## Worked problem: how far an inert edge ring disturbs a tungsten film

### Statement

A wafer of diameter 300 mm lies beneath a showerhead and is surrounded by an inert edge ring. A dilute tungsten precursor enters uniformly through the showerhead and is consumed on the wafer. Near the wafer edge, its concentration is raised by diffusion from the gas above the ring.

The data describe a model reactor:

| Quantity | Symbol | Value |
|---|---:|---:|
| wafer radius | $R$ | 150 mm |
| gap between showerhead and wafer | $H$ | 4 mm |
| injection speed, as volume flow per showerhead area at gap conditions | $V$ | 6 cm/s |
| precursor diffusivity, assumed | $D$ | 100 cm²/s |
| surface rate constant, assumed | $k$ | 4 cm/s |
| relative concentration excess at $r=R$ | $\varepsilon_R$ | 4 % |
| permitted relative thickness excess | $\varepsilon_t$ | 1 % |

Find

1. the plateau concentration $c_0$ relative to the feed concentration $c_{\rm in}$;
2. the decay length of the edge disturbance;
3. the distance from the wafer edge at which the thickness excess falls to $\varepsilon_t$;
4. the change in that distance when the radial balance is solved without the local approximation.

**Premises.** The flow is steady and axisymmetric, with constant gas density and constant $D$. The concentration $c(r)$ is uniform across the gap. The precursor enters with flux $Vc_{\rm in}$ and is lost at the wafer with flux $kc$; the showerhead face and the gas phase consume none. The radius $r$ is measured from the wafer centre, and $V$, $k$, $D$ and $H$ are positive.

### Solution

**Radial balance.** The gas injected inside radius $r$ leaves through a cylinder of height $H$. Its mean outward speed $u$ follows from

$$
2\pi rH\,u=\pi r^2V,\qquad u=\frac{Vr}{2H}.
$$

The precursor balance per unit wafer area is

$$
\frac1r\frac{d}{dr}\left[r\left(\frac{Vr}{2}c-DH\frac{dc}{dr}\right)\right]=Vc_{\rm in}-kc .
$$

Expanding the convective part gives $Vc+(Vr/2)\,c'$, where a prime denotes $d/dr$. Hence

$$
DH\left(c''+\frac{c'}{r}\right)-\frac{Vr}{2}c'-(V+k)c+Vc_{\rm in}=0 .
$$

**Plateau.** A concentration independent of $r$ satisfies this equation if

$$
c_0=\frac{V}{V+k}\,c_{\rm in}.
$$

The data give $c_0/c_{\rm in}$ = 0.600. 

**Equation for the disturbance.** Write $c=c_0+\delta$. Subtracting the plateau equation leaves

$$
DH\left(\delta''+\frac{\delta'}{r}\right)-\frac{Vr}{2}\delta'-(V+k)\delta=0 .
$$

The solution regular at the centre is a series $\delta=\sum_n b_nr^{2n}$ with

$$
4DH(n+1)^2b_{n+1}=\left[(n+1)V+k\right]b_n .
$$

All coefficients have the same sign. A positive excess at the edge therefore stays positive and decreases steadily towards the centre. The series sums to a Kummer function:

$$
\frac{\delta(r)}{\delta(R)}=
\frac{M\!\left(1+k/V,\,1,\,Vr^2/4DH\right)}
{M\!\left(1+k/V,\,1,\,VR^2/4DH\right)} .
$$

Here $M(a,b,z)=\sum_n (a)_n z^n/[(b)_n n!]$, with $(a)_n=a(a+1)\cdots(a+n-1)$ and $(a)_0=1$.

**Local form near the edge.** Define $m$ as the positive root of

$$
DHm^2-\frac{VR}{2}m-(V+k)=0,
$$

which is

$$
m=\frac{VR/2+\sqrt{(VR/2)^2+4DH(V+k)}}{2DH}.
$$

Let $\xi=m(R-r)$, $p=VR/(2DHm)$ and $q=(V+k)/(DHm^2)$. The definition of $m$ means that $p+q=1$. The disturbance equation becomes

$$
\frac{d^2\delta}{d\xi^2}+\left[p\left(1-\frac{\xi}{mR}\right)-\frac{1}{mR-\xi}\right]\frac{d\delta}{d\xi}-q\,\delta=0 .
$$

Let $mR\to\infty$ at fixed $\xi$ and fixed $q>0$. The equation then has constant coefficients, and a trial solution $e^{s\xi}$ requires

$$
s^2+ps-q=(s+1)(s-q)=0 .
$$

The solution $e^{q\xi}$ grows without bound towards the interior. It is excluded because the regular solution stays between zero and its edge value. Thus

$$
\delta(r)\simeq\delta(R)\,e^{-m(R-r)},\qquad mR\to\infty,\quad m(R-r)\ \text{fixed}.
$$

**Decay length.** The coefficients of the quadratic are

- $DH$ = 4.00 × 10⁻⁵ m³/s
- $VR/2$ = 0.00450 m²/s
- $V+k$ = 0.100 m/s

The positive root is $m$ = 132 m⁻¹, so the decay length is $1/m$ = **7.60 mm**. The expansion parameter is $1/(mR)$ = 0.0507.

Without the radial-flow term $(VR/2)m$, the quadratic would give a length $\sqrt{DH/(V+k)}$ = 20 mm. The outward flow opposes inward diffusion and shortens the reach.

**Distance to the permitted excess.** The growth rate is proportional to $kc$. For a fixed deposition time, the relative thickness excess over the plateau is therefore $\delta/c_0$. Setting it equal to $\varepsilon_t$ gives

$$
x_t=R-r_t=\frac1m\ln\frac{\varepsilon_R}{\varepsilon_t}.
$$

With $\varepsilon_R/\varepsilon_t$ = 4, the result is $x_t$ = **10.5 mm**.

**Comparison with the full radial solution.** Setting the Kummer ratio equal to $\varepsilon_t/\varepsilon_R$ and solving for $r$ gives a distance of **11.9 mm**. The local formula is shorter by 11 %. The thickness excess at three distances from the edge is:

| Distance from edge (mm) | Local exponential (%) | Full radial solution (%) |
|---:|---:|---:|
| 5 | 2.07 | 2.21 |
| 10 | 1.07 | 1.24 |
| 20 | 0.288 | 0.412 |

At each listed distance the local exponential gives the smaller excess. For this model reactor, an edge margin set by the full radial solution must therefore be wider than the local estimate.

The two curves start together at the wafer edge and separate towards the interior, with the full radial solution crossing the permitted excess farther from the edge than the local exponential. Plotted is the relative thickness excess, on a logarithmic scale, against the distance $R-r$ for $R$ = 150 mm, $H$ = 4 mm, $V$ = 6 cm/s, $D$ = 100 cm²/s, $k$ = 4 cm/s and $\varepsilon_R$ = 4 %.

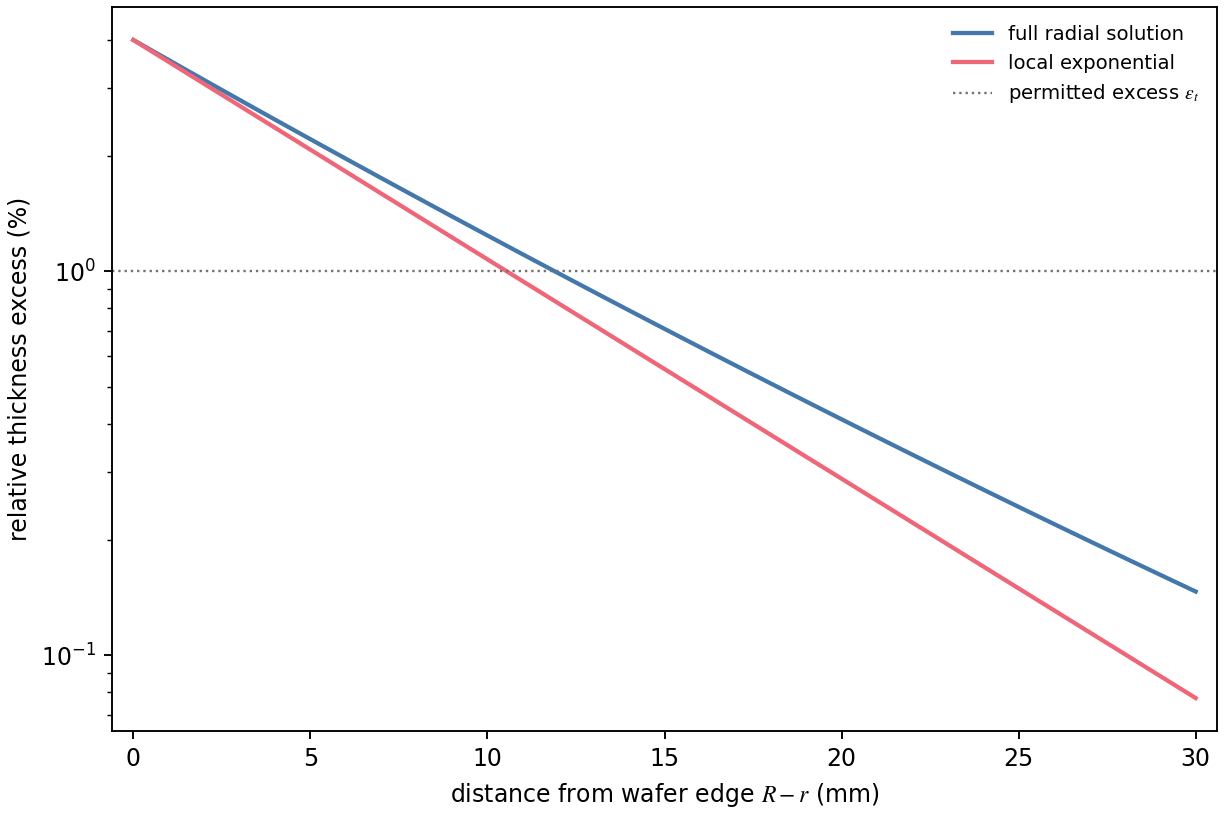

### Answer

The plateau is 0.600 of the feed concentration, and the local decay length is 7.60 mm. The thickness excess falls to 1 % at 10.5 mm from the edge in the local approximation and at 11.9 mm in the full radial solution. These values belong to the model with the assumed $D$ and $k$.